# The Lovett–Mou–Buff–Wertheim equations at a layered liquid surface

**At the equilibrium condition.** A one-component classical fluid is held at chemical potential $\mu$ and $\beta=1/k_BT$ in a smooth external potential $V(\mathbf r)$. Its interaction energy, pairwise or not, is unchanged when all particles are shifted together. The excess free energy $F_{\rm ex}[\rho]$ is taken to be twice differentiable, with $c^{(1)}(\mathbf r)=-\beta\,\delta F_{\rm ex}/\delta\rho(\mathbf r)$ and $c^{(2)}(\mathbf r,\mathbf r')=\delta c^{(1)}(\mathbf r)/\delta\rho(\mathbf r')$. With $\Lambda$ the thermal wavelength, the equilibrium density obeys

$$\ln[\Lambda^3\rho(\mathbf r)]+\beta V(\mathbf r)-\beta\mu=c^{(1)}(\mathbf r;[\rho]).\tag{1}$$

**At "by translational invariance".** The shifted density $\rho_{\mathbf a}(\mathbf r)=\rho(\mathbf r+\mathbf a)$ has the same $F_{\rm ex}$ as $\rho$, so $c^{(1)}(\mathbf r+\mathbf a;[\rho])=c^{(1)}(\mathbf r;[\rho_{\mathbf a}])$. To first order in $\mathbf a$ this says $\nabla c^{(1)}=\int c^{(2)}\nabla'\rho\,d^3r'$. The gradient of (1) then becomes the first equation,

$$\nabla\ln\rho(\mathbf r)+\beta\nabla V(\mathbf r)=\int c^{(2)}(\mathbf r,\mathbf r')\,\nabla'\rho(\mathbf r')\,d^3r'.\tag{2}$$

**At "conjugately".** Varying (1) at fixed $\mu$ and $T$ gives $\int K\,\delta\rho\,d^3r'=-\beta\,\delta V$, where

$$K(\mathbf r,\mathbf r')=\frac{\delta(\mathbf r-\mathbf r')}{\rho(\mathbf r)}-c^{(2)}(\mathbf r,\mathbf r').$$

Varying the grand-canonical average of the microscopic density $\hat\rho$ gives $\delta\rho=-\beta\int H\,\delta V\,d^3r'$, where $H=\langle\hat\rho(\mathbf r)\hat\rho(\mathbf r')\rangle-\rho(\mathbf r)\rho(\mathbf r')$. We take this covariance to be positive definite and invertible, so $K=H^{-1}$. Equation (2) reads $\int K\,\nabla'\rho\,d^3r'=-\beta\nabla V$, and applying $H$ yields the second equation,

$$\nabla\rho(\mathbf r)=-\beta\int H(\mathbf r,\mathbf r')\,\nabla'V(\mathbf r')\,d^3r'.\tag{3}$$

**At "let the field vanish".** Take a planar surface with $z$ increasing into the liquid, and $V=\epsilon v(z)$ with $dv/dz$ bounded. Write $\psi=d\rho/dz$, and let $K_0$ and $H_0$ be the kernels integrated over the lateral coordinates of $\mathbf r'$. We assume that the interface survives as $\epsilon\to0$ at coexistence: $K_0$ and $\psi$ have limits, $\int|\psi|\,dz$ stays bounded, and $\int\psi^2dz$ tends to a finite nonzero value. Then (2) gives

$$\int K_0(z,z')\,\psi(z')\,dz'=0.\tag{4}$$

This zero mode is a rigid displacement, since $\rho(z-h)=\rho(z)-h\psi(z)$ to first order in $h$.

Equation (3) does not force $\psi$ to vanish with the field. Let a dot denote integration over $z$. For $\epsilon>0$, the Cauchy–Schwarz inequality and (2) give

$$\psi\cdot H_0\psi\ \ge\ \frac{(\psi\cdot\psi)^2}{\psi\cdot K_0\psi}=\frac{(\psi\cdot\psi)^2}{-\beta\epsilon\,\psi\cdot(dv/dz)}.$$

Fluctuations along $\psi$ thus grow at least as fast as $1/\epsilon$, and $H$ cannot be held fixed in (3) while $V$ is removed.

**At "the profile is layered".** Put $u=\rho/\rho_l-1$, with $\rho_l$ the bulk liquid density. We linearise (4) in $u$ at the depths considered, so that $K$ takes its bulk form. The Fourier transform of $\rho_lK$ is then $1-\rho_l\hat c^{(2)}(k)=1/S(k)$, where $S$ is the bulk structure factor. As the model of the liquid we assume

$$\frac1{S(k)}=g\left[(k^2-k_0^2)^2+w^4\right],\tag{5}$$

with three unknown positive parameters $g$, $k_0$ and $w$. Its peak lies at $k_0$ and has height $S_m=1/(gw^4)$. Replacing $k^2$ by $-\partial_z^2$ turns (4) into

$$\left[(\partial_z^2+k_0^2)^2+w^4\right]\psi=0.$$

The function $e^{ikz}$ solves this if $k^2=k_0^2\pm iw^2$. The solutions that decay into the liquid have $k=\pm q+i\kappa$, with $q,\kappa>0$ and

$$q^2-\kappa^2=k_0^2,\qquad 2q\kappa=w^2.$$

Integrating $\psi$, with $u\to0$ in the bulk, gives

$$u(z)=Ae^{-\kappa z}\cos(qz+\varphi).\tag{6}$$

The extrema satisfy $\tan(qz+\varphi)=-\kappa/q$. Successive maxima are therefore a distance $d=2\pi/q$ apart, and their heights fall by the factor $e^{-\lambda}$, with $\lambda=\kappa d$.

**At "what the layers determine".** Equation (4) is homogeneous, so $g$ cancels and needs a separate datum. The linear equation also leaves $A$ and $\varphi$ free. Averaging $e^{ik(z-h)}$ over Gaussian displacements $h$ of zero mean and variance $s^2$ multiplies it by $e^{-k^2s^2/2}$. Such blurring of (6) multiplies $A$ by $e^{-k_0^2s^2/2}$ and lowers $\varphi$ by $w^2s^2/2$, but leaves $d$ and $\lambda$ unchanged. We therefore invert through $d$, $\lambda$ and $S_m$. For $\lambda<2\pi$,

$$k_0=\frac{\sqrt{4\pi^2-\lambda^2}}{d},\qquad w=\frac{\sqrt{4\pi\lambda}}{d},\qquad g=\frac{d^4}{16\pi^2\lambda^2S_m}.\tag{7}$$

**At the data.** The following values are made for the exercise, in the form that a simulation of a liquid gallium surface would yield. What is inferred from them belongs to model (5), not to real gallium. Five successive density maxima are read off.

| Maximum $j$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| Depth $z_j$ (Å) | 6.40 | 8.96 | 11.48 | 14.07 | 16.59 |
| Height $u_j$ | 0.121 | 0.075 | 0.051 | 0.031 | 0.022 |

Each depth has standard error $\sigma_z$ = 0.02 Å, and each height $\sigma_u$ = 0.002. The bulk peak height is $S_m$ = 2.6 ± 0.1. All errors are taken as independent and are propagated to first order. The task is to find $k_0$, $w$ and $g$.

**At "fit two straight lines".** By (6), $z_j$ is linear in $j$ with slope $d$, and $\ln u_j$ is linear in $j$ with slope $-\lambda$. Least squares for the depths, with $\sum_j(j-3)^2=10$, gives

$$d=\frac1{10}\sum_j(j-3)z_j,\qquad \sigma_d=\frac{\sigma_z}{\sqrt{10}}.$$

The error of $\ln u_j$ is $\sigma_u/u_j$, so the heights carry weights $p_j=(u_j/\sigma_u)^2$, held fixed in the propagation. With $\bar j=\sum p_jj/\sum p_j$ and $D=\sum p_j(j-\bar j)^2$,

$$\lambda=-\frac1D\sum_jp_j(j-\bar j)\ln u_j,\qquad \sigma_\lambda^2=\frac1{D^2}\sum_j\frac{p_j^2(j-\bar j)^2}{p_j}=\frac1D.$$

The data give $d$ = (2.549 ± 0.006) Å and $\lambda$ = 0.441 ± 0.013, hence a decay length $1/\kappa$ = 5.8 Å. The weighted sums of squared residuals are 2.5 for the depths and 2.7 for the heights. Both lie below 3, their expectation for five points and two fitted constants.

Each maximum of the fitted profile reaches $e^{-\lambda}$ = 0.64 of the height of the one before, so all lie on one exponential of decay length 5.8 Å. The plot shows this exponential, the five tabulated maxima and $u(z)$ from (6), with $d$ and $\lambda$ at their fitted values and with $A$ and $\varphi$ fixed by the intercepts of the two straight lines. Only the maxima enter the fit; the shape between them comes from model (5).

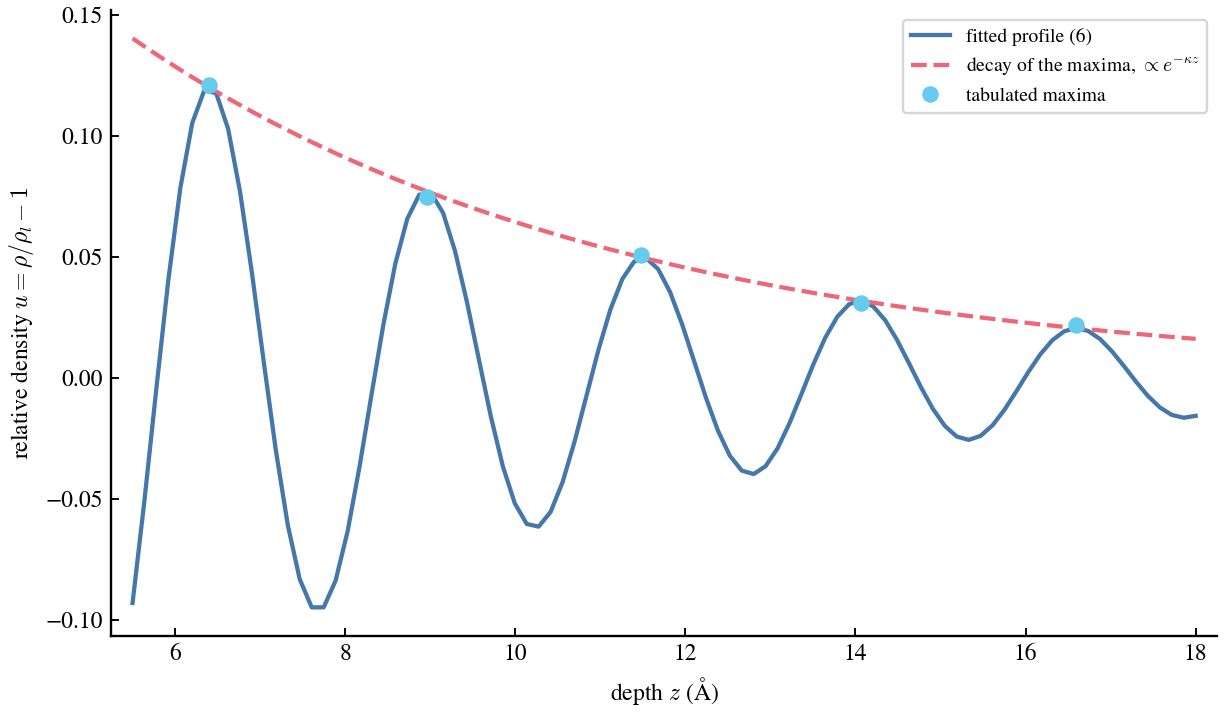

**At "the errors carry through".** Logarithmic differentiation of (7) gives

$$\frac{\delta k_0}{k_0}=-\frac{\delta d}{d}-\frac{\lambda\,\delta\lambda}{4\pi^2-\lambda^2},\qquad \frac{\delta w}{w}=-\frac{\delta d}{d}+\frac{\delta\lambda}{2\lambda},$$

$$\frac{\delta g}{g}=4\frac{\delta d}{d}-2\frac{\delta\lambda}{\lambda}-\frac{\delta S_m}{S_m}.$$

Since $d$, $\lambda$ and $S_m$ come from separate data, the terms in each equation add in quadrature.

| Parameter | Inferred value | Relative error |
|---|---|---|
| $k_0$ | (2.459 ± 0.006) Å⁻¹ | 0.25 % |
| $w$ | (0.924 ± 0.014) Å⁻¹ | 1.5 % |
| $g$ | (0.53 ± 0.04) Å⁴ | 7.2 % |

The spacing supplies the largest term in the error of $k_0$, and the decrement $\lambda$ the largest in those of $w$ and $g$. Shared inputs correlate the results:

$$\operatorname{cov}(\ln w,\ln g)=-4\left(\frac{\sigma_d}{d}\right)^2-\left(\frac{\sigma_\lambda}{\lambda}\right)^2,$$

a correlation coefficient of −0.85. Recomputing $S_m=1/(gw^4)$ with this covariance returns the input error of 3.8 %, whereas omitting it gives 9.5 %.

**At "read more layers".** Let the weights follow the decay, $p_j=p_1t^{j-1}$ with $t=e^{-2\lambda}$. Each added layer raises $D$, which is the minimum over $m$ of $\sum p_j(j-m)^2$. For infinitely many layers the total weight is $p_1/(1-t)$ and the weighted variance of $j$ is $t/(1-t)^2$, so

$$D\le\frac{p_1t}{(1-t)^3}.$$

At the given $\sigma_u$, adding deeper maxima therefore cannot bring the propagated error $\sigma_\lambda$ below 0.0115, compared with 0.0134 from the five in the table.